# Response of the Hückel–Hubbard model of ethylene from Gilbert's theorem

## Question

The π system of ethylene is modelled by two electrons in two orthonormal orbitals, one on each carbon atom:

$$\hat H=-t\sum_\sigma\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right)-\frac{\Delta}{2}(\hat n_1-\hat n_2)+U\hat D,\qquad \hat D=\sum_{i=1}^{2}\hat n_{i\uparrow}\hat n_{i\downarrow}.$$

Here $c^\dagger_{i\sigma}$ creates an electron of spin $\sigma$ on atom $i$, $\hat n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$ and $\hat n_i=\hat n_{i\uparrow}+\hat n_{i\downarrow}$. The hopping $t$ and the on-site repulsion $U$ are positive, and the mean site energy is zero. The reference system has $\Delta=0$ and the assumed parameters $t$ = 2.5 eV and $U$ = 6 eV. All numerical results belong to this model.

For a real state, write the spin-summed one-particle density matrix as

$$\gamma_{ij}=\sum_\sigma\langle c^\dagger_{j\sigma}c_{i\sigma}\rangle,\qquad \gamma=\begin{pmatrix}1+q&p\\ p&1-q\end{pmatrix}.$$

The element $p$ is the bond order and $q$ is the number of electrons moved to atom 1. The double occupancy is $D=\langle\hat D\rangle$.

**1.** Prove Gilbert's theorem, and obtain from the proof a rule for the sign of a response.

**2.** Construct the interaction energy as a function of $\gamma$ and solve the reference system.

**3.** Each change below is applied separately to the reference system. Predict its effect on the density matrix and on the ground-state energy $E$, first by reasoning and then by calculation.

- **A.** The bond is twisted by $\theta$ = 30°, with the assumed rule $t'=t\cos\theta$.
- **B.** A site-energy difference $\Delta$ = 1 eV is introduced.
- **C.** The repulsion is raised by $\delta U$ = 0.6 eV.
- **D.** A spin splitting $-b\hat S_z$ is added, with $\hat S_z$ in units of $\hbar$, first with $b$ = 1 eV and then with $b$ = 4 eV.

Primes mark the changed system, and $\delta X=X'-X$.

## Solution

### 1. The theorem and the sign rule

Consider a fixed number of electrons in a finite basis of spin orbitals, with a fixed interaction $\hat W$. The one-body matrix $h$ is the sum of a kinetic part and a Hermitian potential $v$, which may be non-local (off-diagonal) and spin-dependent. With the spin-orbital density matrix $\Gamma_{\mu\nu}=\langle c^\dagger_\nu c_\mu\rangle$, the one-body energy of any state is $\mathrm{Tr}[h\Gamma]$.

Let $h$ and $h'=h+\delta h$ have non-degenerate ground states $\Psi$ and $\Psi'$ that differ by more than a phase. Using each as a trial state for the other Hamiltonian, the Rayleigh–Ritz principle gives

$$E'<E+\mathrm{Tr}[\delta h\,\Gamma],\qquad E<E'-\mathrm{Tr}[\delta h\,\Gamma'].$$

Together these read

$$\mathrm{Tr}[\delta h\,\Gamma']<\delta E<\mathrm{Tr}[\delta h\,\Gamma],\qquad\text{hence}\qquad \mathrm{Tr}[\delta h\,\delta\Gamma]<0. \tag{1}$$

Equal density matrices would turn the last inequality into $0<0$. Different non-degenerate ground states therefore have different density matrices, so the ground state is a functional of $\Gamma$. This is **Gilbert's theorem**. The argument recovers the state from $\Gamma$ and puts no condition on two potentials that share a ground state.

Splitting the Rayleigh–Ritz search into a search at fixed $\Gamma$ and a search over $\Gamma$ gives

$$E=\min_\Gamma\left\{\mathrm{Tr}[h\Gamma]+W[\Gamma]\right\},\qquad W[\Gamma]=\min_{\Psi\to\Gamma}\langle\Psi|\hat W|\Psi\rangle, \tag{2}$$

where $\Gamma$ runs over the density matrices of normalised antisymmetric states. The functional $W$ does not contain $h$, so one functional serves for every change of the potential. The ground state attains the inner minimum, since otherwise another state with the same $\Gamma$ would lie lower.

Equation (1) is the sign rule: if the state changes, its density matrix moves in the direction that lowers the expectation value of the added term.

### 2. The functional and the reference system

**The ground state.** The three triplet states have one electron on each atom and energy zero. In the singlet basis (both electrons on atom 1, one on each atom, both on atom 2),

$$H_S=\begin{pmatrix}U-\Delta&-\sqrt2\,t&0\\ -\sqrt2\,t&0&-\sqrt2\,t\\ 0&-\sqrt2\,t&U+\Delta\end{pmatrix}. \tag{3}$$

The middle basis state has mean energy zero and is not an eigenstate, so the lowest singlet lies below the triplet. The negative off-diagonal elements connect all three basis states. By the Perron–Frobenius theorem the lowest eigenvalue is then non-degenerate, and its normalised eigenvector $(u_1,u_2,u_3)$ can be chosen with positive components.

The spatial wave function of a real singlet is a real symmetric matrix $C$, with $C_{11}=u_1$, $C_{12}=u_2/\sqrt2$ and $C_{22}=u_3$. Its density matrix is $\gamma=2C^2$, which gives

$$p=\sqrt2\,u_2(u_1+u_3),\qquad q=u_1^2-u_3^2,\qquad D=u_1^2+u_3^2. \tag{4}$$

Thus $p>0$ in the ground state.

**The constrained search.** Because the ground state is a real singlet, the search in (2) can be confined to real singlets without changing $E$. Put $R=\sqrt{p^2+q^2}$, with $0<R\le1$, and

$$\gamma=\mathbb 1+RM,\qquad M=\frac1R\begin{pmatrix}q&p\\ p&-q\end{pmatrix},\qquad M^2=\mathbb 1 .$$

The natural occupations $1\pm R$ are distinct and $C$ commutes with $\gamma$, so

$$C=c_+\frac{\mathbb 1+M}{2}+c_-\frac{\mathbb 1-M}{2},\qquad 2c_\pm^2=1\pm R .$$

The double occupancy is

$$D=C_{11}^2+C_{22}^2=1-\frac{p^2}{2R^2}\,(1-2c_+c_-),\qquad 2c_+c_-=\pm\sqrt{1-R^2}.$$

The negative sign gives the lower value. The energy is therefore the minimum of

$$\mathcal E(p,q)=-2tp-\Delta\,q+W(p,q),\qquad W(p,q)=U\left[1-\frac{p^2\left(1+\sqrt{1-p^2-q^2}\right)}{2(p^2+q^2)}\right]. \tag{5}$$

**The reference system.** For $\Delta=0$ the non-degenerate ground state is symmetric under exchange of the atoms, so $q=0$. With $s=\sqrt{1-p^2}$,

$$W_0(p)\equiv W(p,0)=\frac U2(1-s),\qquad \frac{dW_0}{dp}=\frac{Up}{2s},\qquad \frac{d^2W_0}{dp^2}=\frac{U}{2s^3}. \tag{6}$$

The minimum lies at $dW_0/dp=2t$, that is, at $p/s=4t/U$. With $\Omega=\sqrt{U^2+16t^2}$,

$$p=\frac{4t}{\Omega},\qquad s=\frac U\Omega,\qquad D=\frac{1-s}{2},\qquad E=\frac{U-\Omega}{2}. \tag{7}$$

The values are $p$ = 0.8575, $s$ = 0.5145, $D$ = 0.2428 and $E$ = -2.831 eV.

A ground state survives a change only if it is an eigenstate of the added term. With three positive components, the reference state is an eigenstate neither of $\hat D$ nor of $\hat n_1-\hat n_2$. It is then not an eigenstate of the hopping term $\hat H-U\hat D$ either. Changes A, B and C therefore alter the state, and the inequalities used for them are strict.

### 3. The response to each change

#### Change A: twisting the bond

**Reasoning.** The twist is a non-local change of $h$, with $\delta t$ = -0.335 eV and $\mathrm{Tr}[\delta h\,\Gamma]=-2p\,\delta t$. The sign rule gives $\delta t\,\delta p>0$, so the bond order falls. Since $W_0$ increases with $p$, the double occupancy falls with it. Equation (1) brackets the energy:

$$0<2p'|\delta t|<\delta E<2p\,|\delta t| .$$

The energy rises, by less than 0.574 eV. Symmetry keeps $q=0$, so the site occupations stay the same while the state changes, and the change is recorded in the off-diagonal element of $\gamma$.

**Calculation.** Differentiating $dW_0/dp=2t$ and using (6) gives the response of the bond order. Because $\mathcal E$ is stationary in $p$, the energy derivative is the explicit one:

$$\frac{dp}{dt}=\frac{4s^3}{U},\qquad \frac{dE}{dt}=-2p,\qquad \delta E=-2p\,\delta t-\frac{4s^3}{U}\,\delta t^2+O(\delta t^3). \tag{8}$$

The slope $dp/dt$ is 0.0908 eV⁻¹. It predicts $\delta p$ = -0.0304 to first order, and the energy expansion predicts $\delta E$ = 0.564 eV to second order.

Evaluating (7) at $t'$ gives $\delta p$ = -0.0355 and $\delta E$ = 0.563 eV. This energy change lies between the bounds 0.551 eV and 0.574 eV.

The plot below follows $\delta E$, its two bounds from (1) and the second-order expansion (8) as the twist grows to a right angle, with $t$ = 2.5 eV and $U$ = 6 eV held fixed. The exact change stays between the bounds, whose separation $2\,\delta t\,\delta p$ is small as long as the density matrix has changed little. At large angles the expansion overestimates $\delta E$, and the lower bound returns to zero because $p'$ vanishes with the hopping.

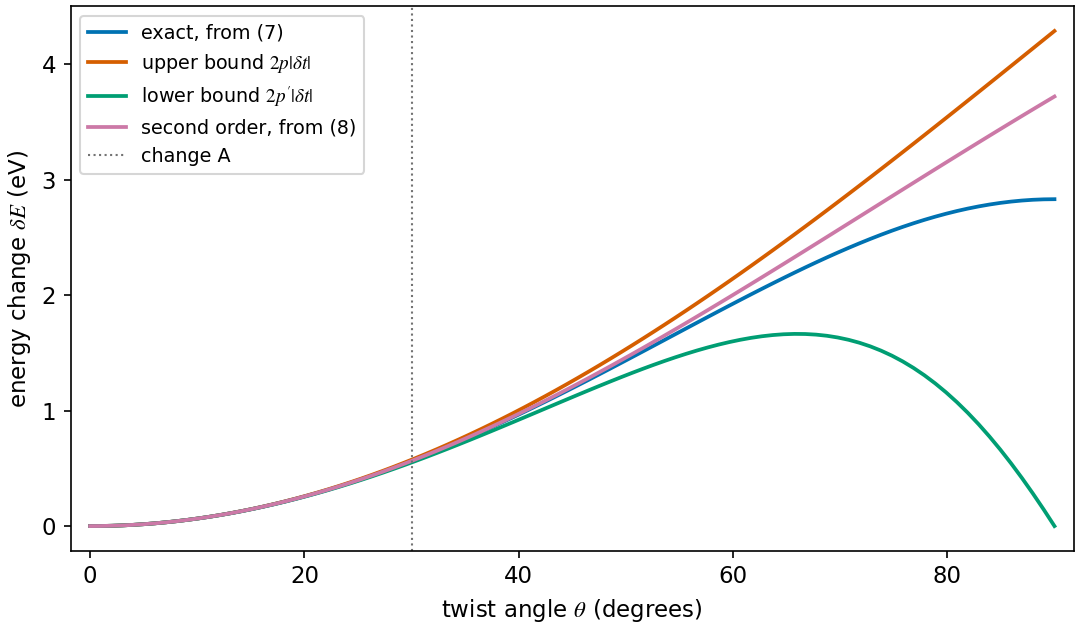

#### Change B: making the atoms inequivalent

**Reasoning.** The added term is local and has expectation value $-\Delta q$. Since $q=0$ in the reference system, (1) becomes

$$-\Delta\,q'<\delta E<0 .$$

For $\Delta>0$, electrons move to atom 1, whose level is lowered, and the energy falls. Exchanging the atoms reverses both $\Delta$ and $q$, so $q'$ is odd in $\Delta$ while $E'$ and $p'$ are even. The charge responds in first order, and the energy and bond order respond in second order. The sign rule leaves the sign of $\delta p$ open, because $p$ does not appear in $\mathrm{Tr}[\delta h\,\delta\Gamma]$.

**Calculation.** Expanding (5) in $q$ at fixed $p$ gives

$$W=W_0(p)+\tfrac12K(p)\,q^2+O(q^4),\qquad K=U\left(\frac1{1-s}+\frac1{2s}\right)=\frac{U(1+s)}{2s(1-s)}. \tag{9}$$

Minimising over $q$ yields

$$q'=\frac{\Delta}{K}+O(\Delta^3),\qquad \delta E=-\frac{\Delta^2}{2K}+O(\Delta^4). \tag{10}$$

With $K$ = 18.2 eV, the leading terms are $q'$ = 0.0550 and $\delta E$ = -0.0275 eV.

At the reference point $K=\Omega(1+s)/[2(1-s)]$, which tends to $2t$ in the Hückel limit $U\to0$. For $U>0$ both $\Omega>4t$ and $s>0$, so $K>2t$ and the repulsion reduces the linear charge response. Here that response is 0.275 times the Hückel value.

The condition $\partial W/\partial p=2t$ must still hold at unchanged $t$. To order $q'^2$ it requires

$$\frac{U}{2s^3}\,\delta p+\frac12\frac{dK}{dp}\,q'^2=0,\qquad \frac{dK}{dp}=-\frac{Up}{s}\left[\frac1{(1-s)^2}-\frac1{2s^2}\right],$$

so that

$$\delta p=p\left[\frac{s^2}{(1-s)^2}-\frac12\right]q'^2 . \tag{11}$$

The bracket is positive for $s>\sqrt2-1$. Since $U/t=4s/\sqrt{1-s^2}$, this is the condition

$$\frac Ut>\sqrt{8(\sqrt2-1)},$$

whose right-hand side is 1.82. A small asymmetry lowers the bond order below this ratio and raises it above. The model has $U/t$ = 2.40, so the bond order rises, by 0.00161 according to (11).

Diagonalising (3) and using (4) gives $q'$ = 0.0554, $\delta p$ = 0.00157 and $\delta E$ = -0.0276 eV, with the predicted signs.

#### Change C: raising the repulsion

**Reasoning.** Gilbert's theorem holds at fixed interaction, so this change must first be rewritten as a change of $h$. With $\lambda=1+\delta U/U$ and $\Delta=0$,

$$\hat H(t,\lambda U)=\lambda\,\hat H(t/\lambda,U).$$

A positive overall factor does not alter the ground state. The density matrix therefore responds as if the hopping had been lowered to $t/\lambda$ = 2.27 eV at the original $U$. By the reasoning for change A, both $p$ and $D$ fall.

The two Rayleigh–Ritz steps that led to (1), applied to the added term $\delta U\,\hat D$, give

$$0<D'\,\delta U<\delta E<D\,\delta U .$$

The energy rises, by less than 0.146 eV.

**Calculation.** The bond order depends on $t$ and $U$ through $t/U$, so (7) and (8) give

$$\frac{dp}{dU}=-\frac tU\,\frac{dp}{dt}=-\frac{p\,s^2}{U},\qquad \frac{dE}{dU}=D. \tag{12}$$

The first-order predictions are $\delta p$ = -0.0227 and $\delta E$ = 0.146 eV. Evaluating (7) at $U+\delta U$ gives $\delta p$ = -0.0229 and $\delta E$ = 0.140 eV. The energy change lies between the bounds 0.135 eV and 0.146 eV.

#### Change D: splitting the spin levels

**Reasoning.** The term $-b\hat S_z$ is a one-body potential equal to $-b/2$ for spin up and $+b/2$ for spin down, so it is not a constant. It annihilates every singlet. The reference state thus remains an eigenstate with the same energy, and there is no response as long as that state remains the lowest.

The triplet component with $S_z=1$ moves to the energy $-b$. Once it passes below the singlet, the density matrix must jump to that of the triplet, and the energy must fall.

**Calculation.** The levels cross at

$$b_c=-E=\frac{\Omega-U}{2}, \tag{13}$$

which is 2.831 eV.

The first value, $b$ = 1 eV, is below $b_c$, so $\delta\Gamma=0$ and $\delta E=0$. All potentials with $0\le b<b_c$ have the same non-degenerate ground state and the same $\Gamma$, although they differ by more than a constant. Hence **the density matrix fixes the ground state but does not in general fix the potential up to a constant**.

At $b=b_c$ the ground state is degenerate and the premise of the theorem is not met.

The second value, $b$ = 4 eV, is above $b_c$. The ground state is again non-degenerate, with one spin-up electron on each atom, so $p'=q'=D'=0$. The energy change is $\delta E=b_c-b$ = -1.169 eV. It satisfies (1), which here reads $-b<\delta E<0$.

### Collected results

The entries are the finite changes obtained from (7) for A and C, from (3) and (4) for B, and from the level crossing for D.

| Change | $\delta p$ | $\delta q$ | $\delta D$ | $\delta E$ (eV) |
|---|---|---|---|---|
| A: twist | -0.0355 | 0 | -0.0275 | 0.5631 |
| B: site asymmetry | 0.0016 | 0.0554 | 0.0059 | -0.0276 |
| C: larger repulsion | -0.0229 | 0 | -0.0182 | 0.1401 |
| D: $b<b_c$ | 0 | 0 | 0 | 0 |
| D: $b>b_c$ | -0.8575 | 0 | -0.2428 | -1.1690 |